# Choosing a pretreatment and pulse length for hydroxyl removal

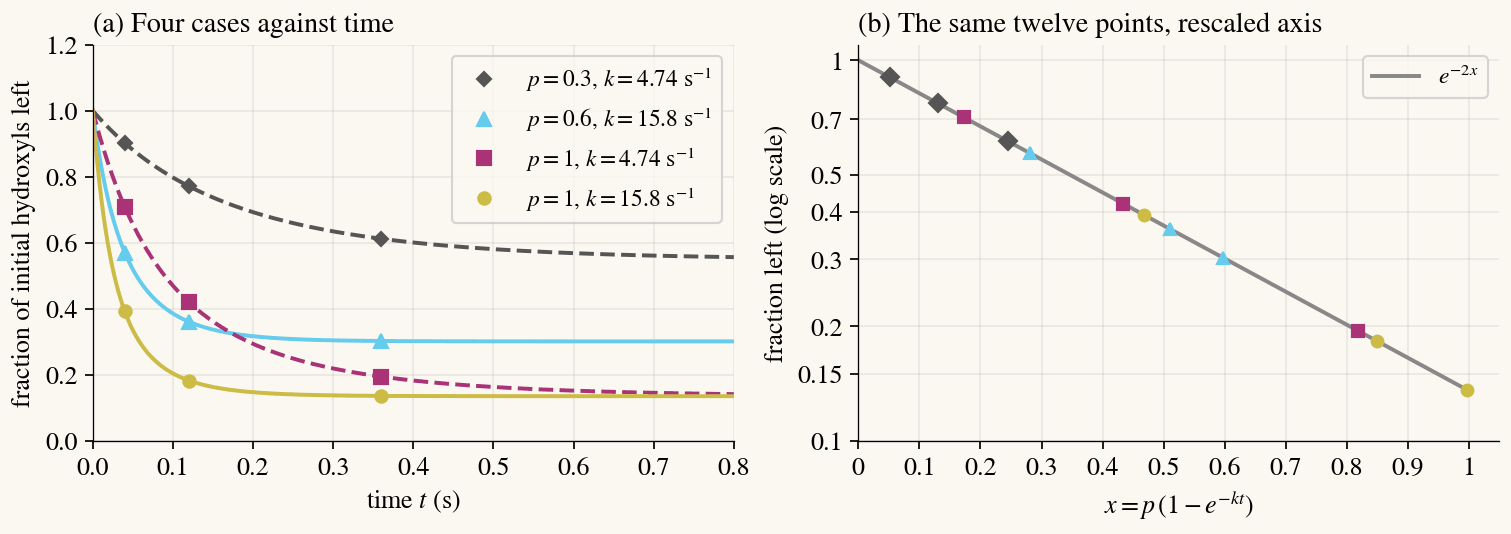

**Need.** A precursor pulse must leave at most 20% of the initial hydroxyls. Two pretreatments are available, with random initial site occupation $p=0.7$ or $p=0.9$. The pair reaction rate is $k=10\ \mathrm{s^{-1}}$, a case not plotted.

**Model.** Immobile hydroxyls on isolated rows react irreversibly in adjacent pairs, all at the same rate, without ligand blocking. Each side of a hydroxyl contributes a survival factor $e^{-x}$, so coverage, rate and time $t$ enter only through $x$.

**Coverage.** In (b), find $x^*$, where the line reaches 0.2. Since $x$ can never exceed $p$, $x^*$ is also the lowest usable coverage. It rules out $p=0.7$ for any pulse length; the flat tail of the light blue curve in (a) shows the same kind of ceiling. Take $p=0.9$.

**Pulse.** The shortest pulse is

$$t_{\min}=-\frac{1}{k}\ln\!\left(1-\frac{x^*}{p}\right)\approx0.22\ \mathrm{s}.$$

**Choice: $p=0.9$, $t=0.30$ s.** This gives $x=0.9(1-e^{-3})=0.855$, beside the middle yellow circle in (b), whose height is close to the expected residue.

**Margin.** The pulse is about 0.08 s longer than necessary. Alternatively, at 0.30 s, coverage alone may fall to about 0.85. Neither reserve covers ligand blocking, which would require a different curve.